Power transfer in a directional coupler, applied to a Si₃N₄ bus-to-ring coupler

1. RESULT

Two parallel, lossless, single-mode waveguides run side by side from z = 0. Power P0 enters guide 1 and no power enters guide 2. The power in guide 2 after a length z is

P2/P0 = [κ²/(κ² + δ²)] sin²(√(κ² + δ²) z), δ = (β1 − β2)/2. (1)

Here β1 and β2 are the propagation constants of the two guides and κ ≥ 0 is their coupling coefficient. For identical guides δ = 0, and the transfer is first complete at the coupling length

Lc = π/(2κ) = λ/(2(n_even − n_odd)), (2)

where λ is the vacuum wavelength and n_even, n_odd are the effective indices of the even and odd modes of the pair. For two identical slabs of width w, separated by a gap s, in TE polarisation and at leading order for a wide gap,

κ = 2h²p exp(−ps) / [β(w + 2/p)(h² + p²)]. (3)

In (3), β is the propagation constant of one isolated slab, h its transverse wavenumber in the core and p its decay constant in the cladding.

2. CONVENTIONS AND PREMISES

Fields vary in time as exp(−iωt), so a forward mode varies as exp(iβz) with β > 0. The vacuum wavenumber is k = 2π/λ. The effective index of a mode is its propagation constant divided by k. A dagger denotes the conjugate transpose, and atan takes values between −π/2 and π/2.

(a) The coupler is uniform in z, linear and lossless. Backward and radiated waves are left out.

(b) Each guide carries one mode, with amplitude a1 or a2. The amplitudes are normalised so that |a1|² and |a2|² are the powers in the guides and |a1|² + |a2|² is the total power.

(c) For equation (3), the structure is uniform along y and the electric field points along y, parallel to the slab faces. This is the meaning of TE here. Both cores have index n1, all the remaining space has index n2 < n1, and all media are nonmagnetic.

(d) Also for equation (3), the number V = kw√(n1² − n2²) lies between π/2 and π.

3. PROOF OF THE TRANSFER LAW

Step 1: the coupled equations. By (a) and (b), the column a = (a1, a2) obeys a linear first-order equation with a constant 2 × 2 matrix M:

da/dz = iMa.

The total power a†a then changes at the rate

d(a†a)/dz = i a†(M − M†)a.

Power is conserved for every choice of a. The matrix i(M − M†) is Hermitian, and a Hermitian matrix whose quadratic form vanishes for every vector is zero. Hence M = M†. Its diagonal elements are real; they are called β1 and β2, and they include any shift that one guide causes in the other. Its off-diagonal elements are κ exp(iθ) and κ exp(−iθ) with κ ≥ 0. Replacing a2 by exp(−iθ)a2 removes the phase θ and leaves |a2|² unchanged. The equations become

da1/dz = iβ1 a1 + iκ a2,
da2/dz = iκ a1 + iβ2 a2. (4)

Step 2: removal of the common phase. Let β̄ = (β1 + β2)/2 and a = b exp(iβ̄z). Since β1 − β̄ = δ and β2 − β̄ = −δ, the column b obeys

db/dz = iNb, N = [[δ, κ], [κ, −δ]].

Step 3: solution. Multiplying out gives N² = g²I, where g = √(κ² + δ²) and I is the unit matrix. In the power series of exp(iNz), the even powers therefore sum to a cosine and the odd powers to N times a sine:

exp(iNz) = I cos(gz) + i(N/g) sin(gz). (5)

With b(0) = (√P0, 0), this gives

b1 = √P0 [cos(gz) + i(δ/g) sin(gz)],
b2 = i√P0 (κ/g) sin(gz).

The squared modulus of b2, divided by P0, is equation (1). The squared modulus of b1 gives P1/P0 = cos²(gz) + (δ²/g²) sin²(gz), and the two fractions add to 1 because κ² + δ² = g².

Step 4: maximum and short-length behaviour. For κ > 0 the sine squared first reaches 1 at z = π/(2g), where P2/P0 = κ²/(κ² + δ²). This equals 1 if and only if δ = 0, and then z = π/(2κ). For small gz, the expansion sin²u = u² − u⁴/3 + … gives

P2/P0 = κ²z² − κ²(κ² + δ²)z⁴/3 + … (6)

At fixed κ, the detuning δ thus first enters in the fourth power of length.

4. PROOF OF THE COUPLING LENGTH

Two identical guides form a structure with a mirror plane midway between them. Its modes can be chosen even or odd under reflection. Section 5 shows that, under (c) and (d), there is one guided mode of each kind. Let their amplitudes be Ae and Ao and their propagation constants βe and βo. The integral over x of an even field times an odd field is zero, so with power-normalised modes the total guided power is |Ae|² + |Ao|².

Choose the signs so that both mode fields are positive in guide 1, and define

a1 = (Ae + Ao)/√2, a2 = (Ae − Ao)/√2.

Then |a1|² + |a2|² = |Ae|² + |Ao|². For a wide gap, the even and odd fields approach the sum and difference of the isolated-guide fields, each divided by √2. In that limit a1 and a2 are the amplitudes of the separate guides, as (b) requires.

Each mode of the pair propagates by itself: dAe/dz = iβe Ae and dAo/dz = iβo Ao. Substituting Ae = (a1 + a2)/√2 and Ao = (a1 − a2)/√2 gives

da1/dz = i[(βe + βo)/2] a1 + i[(βe − βo)/2] a2,

and the same equation with a1 and a2 exchanged. Comparison with (4) yields β1 = β2 and

κ = (βe − βo)/2. (7)

Since βe = 2πn_even/λ and βo = 2πn_odd/λ, equation (7) reads κ = π(n_even − n_odd)/λ. Inserting this in Lc = π/(2κ) proves equation (2).

5. MODES OF THE SLAB PAIR

Step 1: field equation. Put x = 0 at the centre of the gap. The cores occupy s/2 < |x| < s/2 + w. A mode Ey = E(x) exp(ibz), with trial propagation constant b, satisfies

d²E/dx² + (k²n² − b²)E = 0.

For a guided mode kn2 < b < kn1, so the following quantities are real:

h(b) = √(k²n1² − b²), p(b) = √(b² − k²n2²).

The tangential fields are Ey and Hz, and Hz is proportional to dE/dx. Hence E and dE/dx are continuous at each face.

Step 2: matching. In the gap, the even mode is proportional to cosh(px) and the odd mode to sinh(px). At x = s/2 the ratio (dE/dx)/E is therefore pT, with

T = tanh(ps/2) for the even mode,
T = coth(ps/2) for the odd mode.

In the right-hand core, write E = cos(h(x − s/2) − φ) up to a constant factor. At the inner face, (dE/dx)/E = h tan φ, so φ = atan(pT/h). At the outer face, the field must join exp(−px), which requires h tan(hw − φ) = p. Therefore

hw = atan(p/h) + atan(pT/h) + mπ, m = 0, 1, 2, … (8)

Negative m is excluded: both arctangents are below π/2, so the right-hand side would be negative while hw is positive.

Step 3: number of modes. For a guided mode hw < V < π, while the right-hand side of (8) exceeds π when m ≥ 1. This leaves m = 0. Consider the difference

D(h) = hw − atan(p/h) − atan(pT/h).

As h grows, p falls. Both p tanh(ps/2) and p coth(ps/2) increase with p, so both arctangents fall and D rises strictly. D tends to −π as h tends to 0. At the upper end, where p tends to 0, the first arctangent vanishes and the second stays below π/2, so D is positive because V > π/2. There is one root for each parity. Since tanh(ps/2) < coth(ps/2), D is larger for the even mode at every h. Its root lies at smaller h and hence at larger b, so βe > βo and κ in (7) is positive.

Step 4: the isolated slab. Setting T = 1 in (8) gives the condition for one slab alone,

hw = 2 atan(p/h). (9)

The argument of Step 3 gives one root. From here on, β denotes this root, and h and p without an argument denote h(β) and p(β).

6. PROOF OF THE SLAB COUPLING COEFFICIENT

Step 1: the perturbation. Let σ = +1 for the even mode and σ = −1 for the odd mode. Both values of T are contained in

T = [1 − σ exp(−p(b)s)] / [1 + σ exp(−p(b)s)]. (10)

Define F(b) = w h(b) − 2 atan(p(b)/h(b)), so that F(β) = 0 by (9). Equation (8) with m = 0 becomes

F(b) = atan(p(b)T/h(b)) − atan(p(b)/h(b)). (11)

Step 2: the right-hand side. To first order in the exponential, T = 1 − 2σ exp(−p(b)s). The derivative of atan(u) is 1/(1 + u²). At u = p(b)/h(b), the right-hand side of (11) is therefore, to first order,

−2σ p(b)h(b) exp(−p(b)s) / [h(b)² + p(b)²].

Step 3: replacement of b by β. As s grows, T tends to 1 at each fixed h in the guided range. The values of D just below and just above the isolated root then keep opposite signs, so b tends to β. For a sufficiently wide gap p(b) > p/2, and the right-hand side of (11) is at most a constant times exp(−ps/2). Since F has a nonzero slope at β, shown in Step 4, b − β is bounded in the same way. Then s(p(b) − p) tends to 0, and exp(−p(b)s)/exp(−ps) tends to 1. At leading order, b may be replaced by β in the expression of Step 2.

Step 4: the left-hand side. The definitions in Section 5 give dh/db = −b/h and dp/db = b/p. Hence, at b = β,

d atan(p/h)/db = (h dp/db − p dh/db)/(h² + p²) = β(h/p + p/h)/(h² + p²) = β/(hp),

dF/db = −wβ/h − 2β/(hp) = −(β/h)(w + 2/p).

Step 5: the splitting. At leading order F(b) = (b − β) dF/db. Equating this to the result of Step 2 and solving gives

b − β = σ · 2h²p exp(−ps) / [β(w + 2/p)(h² + p²)].

The even mode is raised and the odd mode lowered by the same amount. By (7), half their difference is κ, which proves equation (3).

7. CONSEQUENCES FOR A BUS AND A RING

Let guide 1 be the bus and guide 2 a straight section of the ring, parallel to the bus over a length L. Coupling outside this section is left out. Define the power coupling K as P2/P0 at z = L. The off-diagonal elements of (5) are equal, so K is the same from bus to ring and from ring to bus. If the bus input is switched off and the rest of the ring is lossless, each pass through the coupler multiplies the circulating power by 1 − K.

For identical guides K = sin²(κL). Write (3) as κ = κ0 exp(−ps), where κ0 does not depend on the gap. On the first rise of the sine, κL ≤ π/2, a required K is obtained with the gap

s = (1/p) ln[κ0L / asin(√K)], (12)

provided κ0L > asin(√K).

8. NUMERICAL ILLUSTRATION

Model a Si₃N₄ bus-to-ring coupler by two slabs with an assumed core index of 2.0 and an assumed cladding index of 1.45. The guides lie side by side along x, and the electric field is normal to the plane containing them. The vacuum wavelength is 1.55 µm, each guide is 0.5 µm wide, the gap is 0.6 µm and the straight section is 10 µm long. The numbers below are those of this model.

First, V = 2.79, which lies between π/2 and π as premise (d) requires. Solving (9) gives

h = 3.54 µm⁻¹, p = 4.32 µm⁻¹, β = 7.29 µm⁻¹,

and an effective index of 1.799 for the isolated guide. Equations (3) and (2) then give

κ = 0.0370 µm⁻¹, Lc = 42.5 µm.

As a check, solving (8) separately for the two parities gives n_even = 1.8083 and n_odd = 1.7900. Half the difference of the propagation constants is 0.0371 µm⁻¹, which agrees with κ from (3) to within one percent.

The power coupling of the straight section is

K = sin²(κL) = 13.1 %.

Now let the ring guide be detuned from the bus by an assumed δ = 0.02 µm⁻¹, with κ held at the value above. By (1), the largest transfer attainable at any length falls from 100 % to 77.4 %, while the transfer at the length L becomes 12.9 %. The short section loses a smaller fraction of its transfer than the maximum does, in line with (6).

The transfer curves of the identical and the detuned guides nearly coincide up to the section length L = 10 µm and then draw apart, the detuned pair reaching its lower maximum at a shorter length. Both show P2/P0 from (1) against the length z, for δ = 0 and δ = 0.02 µm⁻¹, with κ fixed at 0.0370 µm⁻¹.

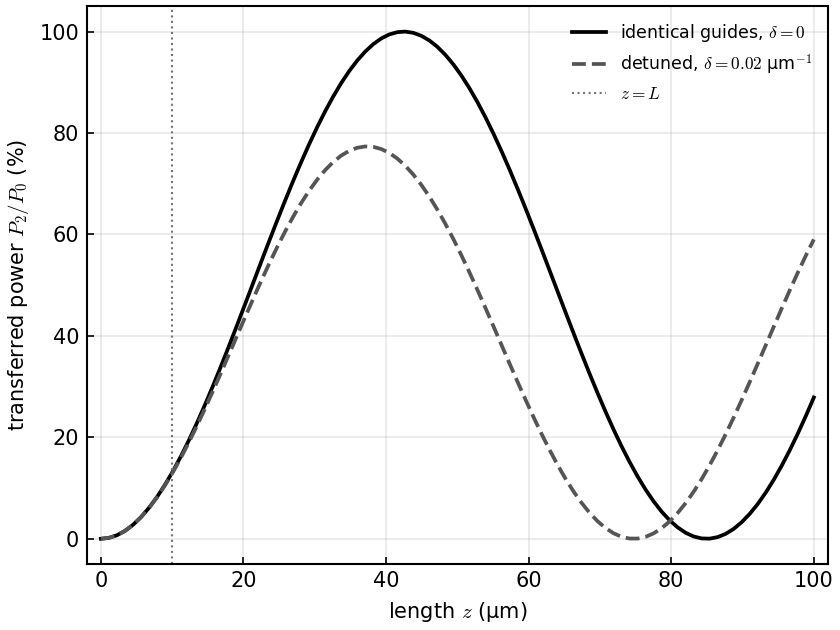

Finally, for identical guides and the same L, equation (12) gives the gap for a power coupling of 0.05 as s = 0.714 µm.